# Appendix: Wall forces on a soft-sphere cavity and their inversion for a bubble nucleus in a uniform field

## A.1 Model and data

A cavity in a solvent is built from spheres with centres $\mathbf R_i$ and radii $a_i$. Units are SI, with $\varepsilon_0$ the vacuum permittivity. The relative permittivity is

$$\varepsilon(\mathbf r)=1+(\varepsilon_s-1)\prod_i h(x_i),\qquad x_i=|\mathbf r-\mathbf R_i|-a_i,\qquad h(x)=\frac{1}{1+e^{-x/w}}. \tag{A1}$$

Here $\varepsilon_s>1$ is the bulk value for the solvent and $w$ is the width of the wall. The solvent is taken to be incompressible, and its response to be linear, local and isotropic. Atom $i$ carries a rigid charge density $q_i g_i(\mathbf r-\mathbf R_i)$, with $g_i$ normalised to one, and there is no other free charge.

A gas bubble nucleus in water is represented by a single uncharged sphere of radius $a$, with a relative permittivity of 1 assumed for the gas. Far from the bubble the field is uniform, of strength $E_0$, and the polar angle $\theta$ is measured from its direction. The wall has a surface tension $\gamma$ that is independent of field and curvature. The problem is to find $\varepsilon_s$, $w$ and $\gamma$, with their uncertainties, from three kinds of reading:

- The wall pressure $p(\theta)$ is the electric force per unit area on the wall while it is held spherical, counted positive inwards.
- The load offset $\ell$ is the radial distance by which the centroid of this force at the pole lies inside its centroid at the equator.
- The elongation $\eta$ is the ratio of the polar to the equatorial semi-axis, minus one, after the wall has relaxed at fixed volume.

The readings below are made for the exercise and rounded as data are, so the parameters inferred from them are those of the model. All errors are taken to be independent, and each pressure has the standard uncertainty $\sigma$ = 0.1 kPa.

| $\theta$ | 0 | $\pi/6$ | $\pi/4$ | $\pi/3$ | $\pi/2$ |
|---|---|---|---|---|---|
| $c=\cos^2\theta$ | 1 | 3/4 | 1/2 | 1/4 | 0 |
| $p$ (kPa) | 0.4 | 4.9 | 9.5 | 14.3 | 18.9 |

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Field $E_0$ (MV/m) | 5.00 | 0.05 |
| Radius $a$ (nm) | 100 | 1 |
| Load offset $\ell$ (nm) | 0.44 | 0.02 |
| Elongation $\eta$ (%) | 0.65 | 0.02 |

## A.2 Force on an atom

Let the potential $\phi$ be prescribed on a distant boundary, on which the total charge density $\rho$ vanishes, and consider

$$G=\int\Big[\rho\phi-\frac{\varepsilon_0}{2}\,\varepsilon\,|\nabla\phi|^2\Big]dV. \tag{A2}$$

A variation $\delta\phi$ that vanishes on the boundary changes $G$ by $\int[\rho+\varepsilon_0\nabla\cdot(\varepsilon\nabla\phi)]\,\delta\phi\,dV$. Thus $G$ is stationary at the solution of the Poisson equation. Its stationary value is the electrostatic free energy, including that of the sources which maintain the boundary potential.

When a parameter $\lambda$ of the cavity or of the charges is changed, the accompanying change of $\phi$ drops out of the first derivative by stationarity:

$$\frac{dG}{d\lambda}=\int\Big[\phi\,\frac{\partial\rho}{\partial\lambda}-\frac{\varepsilon_0}{2}\,\frac{\partial\varepsilon}{\partial\lambda}\,|\nabla\phi|^2\Big]dV. \tag{A3}$$

The force on atom $i$ is $\mathbf F_i=-dG/d\mathbf R_i$. Since $\partial\rho/\partial\mathbf R_i=-q_i\nabla g_i$, an integration by parts turns the first term into an average of the field $\mathbf E=-\nabla\phi$:

$$\mathbf F_i=q_i\langle\mathbf E\rangle_i+\frac{\varepsilon_0}{2}\int\frac{\partial\varepsilon}{\partial\mathbf R_i}\,|\nabla\phi|^2\,dV,\qquad \langle\mathbf E\rangle_i=\int g_i\,\mathbf E\,dV. \tag{A4}$$

With the outward unit vector $\mathbf n_i=(\mathbf r-\mathbf R_i)/|\mathbf r-\mathbf R_i|$, differentiation of (A1) gives

$$\frac{\partial\varepsilon}{\partial\mathbf R_i}=-(\varepsilon_s-1)\,h'(x_i)\,\mathbf n_i\prod_{j\ne i}h(x_j). \tag{A5}$$

Because $h'>0$, each element of the dielectric force on sphere $i$ points towards its centre. The product suppresses the parts of its surface that are buried in other spheres. The sum of (A5) over all atoms is $-\nabla\varepsilon$, so the dielectric terms of (A4) add up to the integral of the force density

$$\mathbf f=-\frac{\varepsilon_0}{2}\,|\mathbf E|^2\,\nabla\varepsilon. \tag{A6}$$

## A.3 The limit of a thin wall

Take a point on one sphere that lies outside all the others, and let $x$ be the distance from that sphere along the outward normal $\mathbf n$. Suppose that the wall holds no free charge, and that the fields and their tangential derivatives stay bounded as $w\to0$ at fixed $\varepsilon_s$. The equations $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$, with $\mathbf D=\varepsilon_0\varepsilon\mathbf E$, then bound the normal derivatives of the tangential field $E_t$ and of the normal displacement $D_n$. Both change across the wall by amounts of order $w$ and become constants in the limit, which leaves

$$|\mathbf E|^2=E_t^2+\frac{D_n^2}{\varepsilon_0^2\,\varepsilon(x)^2}.$$

Integrating (A6) across the wall gives a force per unit area $-p\,\mathbf n$. With $\varepsilon$ itself as the variable of integration, running from the inner value $\varepsilon_{\rm in}$ to the outer value $\varepsilon_{\rm out}$,

$$p=\frac{\varepsilon_0}{2}\int_{\varepsilon_{\rm in}}^{\varepsilon_{\rm out}}\Big(E_t^2+\frac{D_n^2}{\varepsilon_0^2\varepsilon^2}\Big)d\varepsilon
=\frac{\varepsilon_0}{2}(\varepsilon_{\rm out}-\varepsilon_{\rm in})\Big(E_t^2+\frac{D_n^2}{\varepsilon_0^2\,\varepsilon_{\rm in}\varepsilon_{\rm out}}\Big). \tag{A7}$$

This is the dielectric boundary pressure. The last bracket cannot be negative, so the force is directed towards the side of lower permittivity. In Gaussian units the prefactor $\varepsilon_0/2$ in (A4) and (A7) becomes $1/8\pi$, and $D_n/\varepsilon_0$ becomes $D_n$.

The profile $h$ has dropped out of (A7), so the limiting pressure carries no information on $w$. The width enters the distribution of the force within the wall. For the profile (A1), direct substitution shows that

$$\frac{1}{\varepsilon(x)}=1-\Big(1-\frac1{\varepsilon_s}\Big)\,h(x+w\ln\varepsilon_s).$$

Using $\varepsilon'/\varepsilon^2=-(1/\varepsilon)'$ in (A6), one finds the inward force density

$$-\mathbf f\cdot\mathbf n=\frac{\varepsilon_0}{2}(\varepsilon_s-1)\Big[E_t^2\,h'(x)+\frac{D_n^2}{\varepsilon_0^2\,\varepsilon_s}\,h'(x+w\ln\varepsilon_s)\Big]. \tag{A8}$$

The function $h'$ is even and has unit integral. The load due to the tangential field is therefore centred at $x=0$, and the load due to the normal field at $x=-w\ln\varepsilon_s$.

## A.4 The forward problem for the bubble

The bubble is treated to leading order in $w/a$, so the fields in (A7) and (A8) are those of a sharp sphere with $\varepsilon_{\rm in}=1$ and $\varepsilon_{\rm out}=\varepsilon_s$. The solutions of the Laplace equation are $\phi=-AE_0r\cos\theta$ inside and $\phi=-E_0(r+Ba^3/r^2)\cos\theta$ outside. Continuity of $\phi$ and $D_n$ requires $A=1+B=\varepsilon_s(1-2B)$, whence $A=3\varepsilon_s/(2\varepsilon_s+1)$.

On the wall $|E_t|=AE_0\sin\theta$ and $D_n=\varepsilon_0AE_0\cos\theta$. Equation (A7) becomes

$$p(\theta)=p_e\sin^2\theta+p_p\cos^2\theta,\qquad p_e=\frac{\varepsilon_0}{2}(\varepsilon_s-1)A^2E_0^2,\qquad p_p=\frac{p_e}{\varepsilon_s}, \tag{A9}$$

where $p_e$ and $p_p$ are the equatorial and polar pressures. Opposite points of the wall bear equal pressures, so the net force on the bubble vanishes. The average over the surface is

$$\bar p=\frac{2p_e+p_p}{3}=\frac32\,\varepsilon_0E_0^2\,\frac{\varepsilon_s(\varepsilon_s-1)}{2\varepsilon_s+1}. \tag{A10}$$

Equation (A3) with $\lambda=a$ gives $dG/da=4\pi a^2\bar p$. As $\bar p$ does not depend on $a$, the electric work of opening the cavity is $\tfrac43\pi a^3\bar p$.

The field is normal to the wall at the pole and tangential at the equator. By (A8) the load offset is then

$$\ell=w\ln\varepsilon_s. \tag{A11}$$

The relaxed shape obeys the Young–Laplace balance $\Delta P=\gamma\kappa+p(\theta)$, where $\Delta P$ is the uniform excess pressure of the gas and $\kappa$ is the sum of the principal curvatures. Write the shape as $r=a[1+sP_2(\cos\theta)]$, with $P_2$ the second Legendre polynomial. To first order in $s$ the volume is unchanged and $\kappa=(2+4sP_2)/a$.

With $p_d=p_e-p_p$, equation (A9) reads $p=\bar p-\tfrac23p_dP_2$. The amplitude $s$ is of order $E_0^2$, so the change in $p$ caused by the deformation is of order $E_0^4$ and does not enter at first order. The $P_2$ terms balance when $s=ap_d/(6\gamma)$. The semi-axes are $a(1+s)$ and $a(1-s/2)$, and to the same order

$$\eta=\frac32\,s=\frac{a\,p_d}{4\gamma}. \tag{A12}$$

Since $p_e>p_p$, the bubble is squeezed at its equator and lengthens along the field.

## A.5 Inversion

By (A9) the pressure is linear in $c$ and can be written $p=m-p_d\,(c-\tfrac12)$. The five values $c_k$ have the mean $\tfrac12$, and $\sum_k(c_k-\tfrac12)^2=\tfrac58$. Least squares therefore gives

$$m=\frac15\sum_kp_k,\qquad p_d=-\frac85\sum_k\Big(c_k-\frac12\Big)p_k. \tag{A13}$$

The readings yield $m$ = 9.60 kPa and $p_d$ = 18.56 kPa. The sum of squared residuals divided by $\sigma^2$ is 2.4, for three degrees of freedom. The surface average of $c$ is $\tfrac13$, so $\bar p=m+p_d/6$ = 12.69 kPa.

Define $y=2\bar p/(3\varepsilon_0E_0^2)$, which here equals 38.23. Equation (A10) becomes $\varepsilon_s^2-(1+2y)\varepsilon_s-y=0$. For $y>0$ the roots have a negative product and the left side is negative at $\varepsilon_s=1$, so there is one positive root and it exceeds 1. Together with (A11) and (A12), this determines the three parameters uniquely:

$$\varepsilon_s=\frac{1+2y+\sqrt{(1+2y)^2+4y}}{2},\qquad w=\frac{\ell}{\ln\varepsilon_s},\qquad \gamma=\frac{a\,p_d}{4\eta}. \tag{A14}$$

The results are $\varepsilon_s$ = 77.9, $w$ = 0.101 nm and $\gamma$ = 71.4 mN/m. They rest on the leading order in $\eta$ and in $w/a$, and the latter ratio comes out as 0.10 %.

The inward force density (A8), divided by the local pressure $p$ so that each curve has unit area, is plotted across the wall at the equator and at the pole for $\varepsilon_s$ = 77.9 and $w$ = 0.101 nm. The two loads have the same shape, whose width is set by $w$. The equatorial load is centred at $x=0$, while the polar load lies towards the gas by the offset $\ell=w\ln\varepsilon_s$ = 0.44 nm.

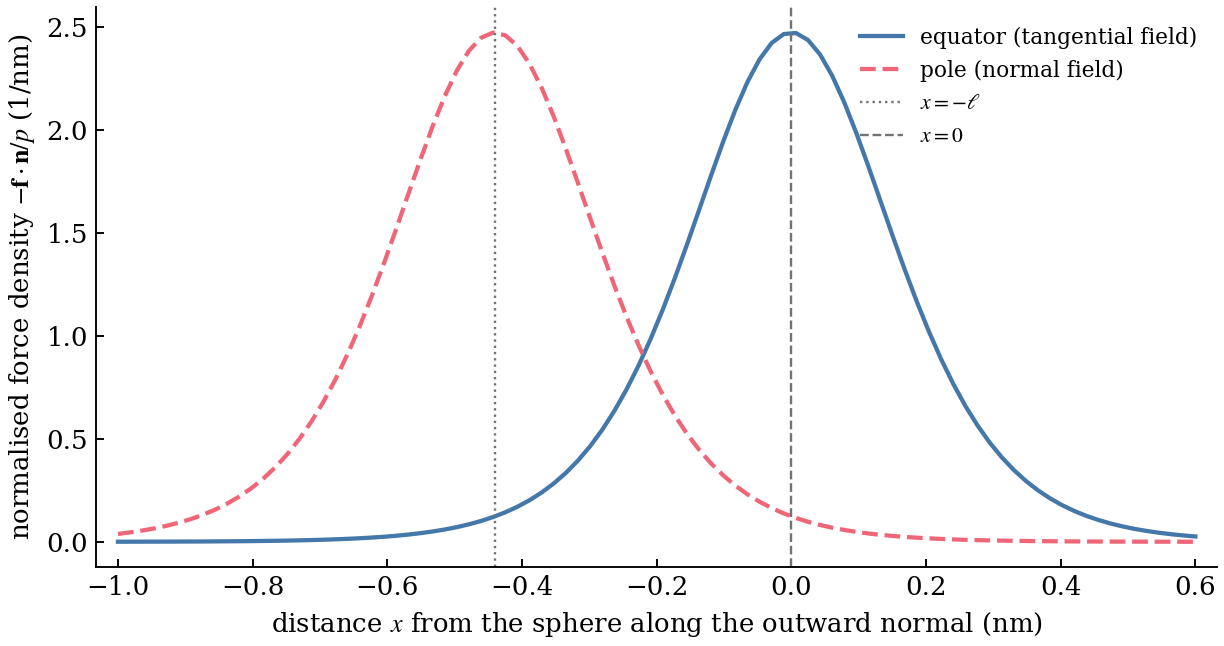

## A.6 Propagation of errors

The estimates (A13) are linear in the readings and have orthogonal weight vectors. They are thus uncorrelated, with variances $\sigma^2/5$ and $8\sigma^2/5$. It follows that

$$\operatorname{var}\bar p=\frac{11}{45}\sigma^2,\qquad \operatorname{var}p_d=\frac85\sigma^2,\qquad \operatorname{cov}(\bar p,p_d)=\frac4{15}\sigma^2. \tag{A15}$$

The remaining steps are taken to first order in the errors. Logarithmic differentiation of $y=\varepsilon_s(\varepsilon_s-1)/(2\varepsilon_s+1)$ gives the sensitivity

$$S=\frac{d\ln\varepsilon_s}{d\ln y}=\frac{(\varepsilon_s-1)(2\varepsilon_s+1)}{2\varepsilon_s^2+2\varepsilon_s-1},$$

which equals 0.981 at the solution. The variations of (A14) are

$$\frac{\delta\varepsilon_s}{\varepsilon_s}=S\Big(\frac{\delta\bar p}{\bar p}-2\frac{\delta E_0}{E_0}\Big),\qquad
\frac{\delta w}{w}=\frac{\delta\ell}{\ell}-\frac{1}{\ln\varepsilon_s}\frac{\delta\varepsilon_s}{\varepsilon_s},\qquad
\frac{\delta\gamma}{\gamma}=\frac{\delta a}{a}+\frac{\delta p_d}{p_d}-\frac{\delta\eta}{\eta}.$$

Let $u_X$ denote the relative standard uncertainty of a quantity $X$. The terms within each variation are independent, so

$$u_{\varepsilon_s}^2=S^2\Big(\frac{11\sigma^2}{45\bar p^2}+4u_{E_0}^2\Big),\qquad
u_w^2=u_\ell^2+\frac{u_{\varepsilon_s}^2}{(\ln\varepsilon_s)^2},\qquad
u_\gamma^2=u_a^2+\frac{8\sigma^2}{5p_d^2}+u_\eta^2. \tag{A16}$$

| Parameter | Estimate | Standard uncertainty | Largest source | Its share of the variance (%) |
|---|---|---|---|---|
| $\varepsilon_s$ | 77.9 | 1.6 | $E_0$ | 96 |
| $w$ (nm) | 0.101 | 0.005 | $\ell$ | 99 |
| $\gamma$ (mN/m) | 71.4 | 2.4 | $\eta$ | 87 |

An error in the field reaches $\varepsilon_s$ multiplied by $2S$, and it reaches $w$ reduced from that by the factor $\ln\varepsilon_s$ = 4.36. It does not reach $\gamma$, which is obtained from the pressures without reference to $E_0$.

Shared readings correlate the estimates. The same variations give

$$\operatorname{cov}(\ln\varepsilon_s,\ln w)=-\frac{u_{\varepsilon_s}^2}{\ln\varepsilon_s},\qquad
\operatorname{cov}(\ln\varepsilon_s,\ln\gamma)=\frac{4S\sigma^2}{15\,\bar p\,p_d},$$

and the corresponding correlation coefficients are -0.10 and 0.02.

Equation (A9) also offers an estimate of the permittivity that needs no value of the field, namely $\varepsilon_r=p_e/p_p$. The fitted pressures $p_e=m+p_d/2$ and $p_p=m-p_d/2$ each have the variance $3\sigma^2/5$, and their covariance is $-\sigma^2/5$. Hence

$$u_{\varepsilon_r}=\frac{\sigma}{p_e}\sqrt{\frac{3\varepsilon_r^2+2\varepsilon_r+3}{5}}. \tag{A17}$$

For a large permittivity the relative pressure error $\sigma/p_e$ is amplified in proportion to $\varepsilon_r$, because the polar pressure is a small difference of two fitted numbers. The data give $p_e$ = 18.88 kPa and $p_p$ = 0.32 kPa, so that $\varepsilon_r$ = 59 with a relative uncertainty of 24 %. The route through the mean pressure has 2.0 %, including the error of the field.

The polar pressure serves instead as a check on the model. With $\varepsilon_s$ from (A14), equations (A9) and (A10) predict $p_p=3\bar p/(2\varepsilon_s+1)$ = 0.24 kPa. The fitted value has a standard uncertainty of 0.08 kPa and differs from this prediction by less than twice that amount.

## A.7 Consequence for the nucleation barrier

At a fixed excess pressure $\Delta P$ and zero field, the work of forming a bubble of radius $r$ is $W=4\pi\gamma r^2-\tfrac43\pi r^3\Delta P$. Choose $\Delta P=2\gamma/a$, so that the maximum lies at $r=a$ and has the height $W^*=\tfrac43\pi\gamma a^2$. The work is stationary there with respect to both size and shape. To first order in $E_0^2$ the field therefore raises the barrier by the electric work $\tfrac43\pi a^3\bar p$ of the unchanged sphere. With (A12), the relative increase is

$$b=\frac{\delta W^*}{W^*}=\frac{\bar p\,a}{\gamma}=\frac{4\eta\,\bar p}{p_d}. \tag{A18}$$

The readings of radius, field and load offset are absent from the last form. By (A15) its relative uncertainty follows from

$$u_b^2=u_\eta^2+\sigma^2\Big(\frac{11}{45\,\bar p^2}+\frac{8}{5\,p_d^2}-\frac{8}{15\,\bar p\,p_d}\Big).$$

For the model nucleus, the dielectric boundary pressure raises the barrier by (1.78 ± 0.06) %.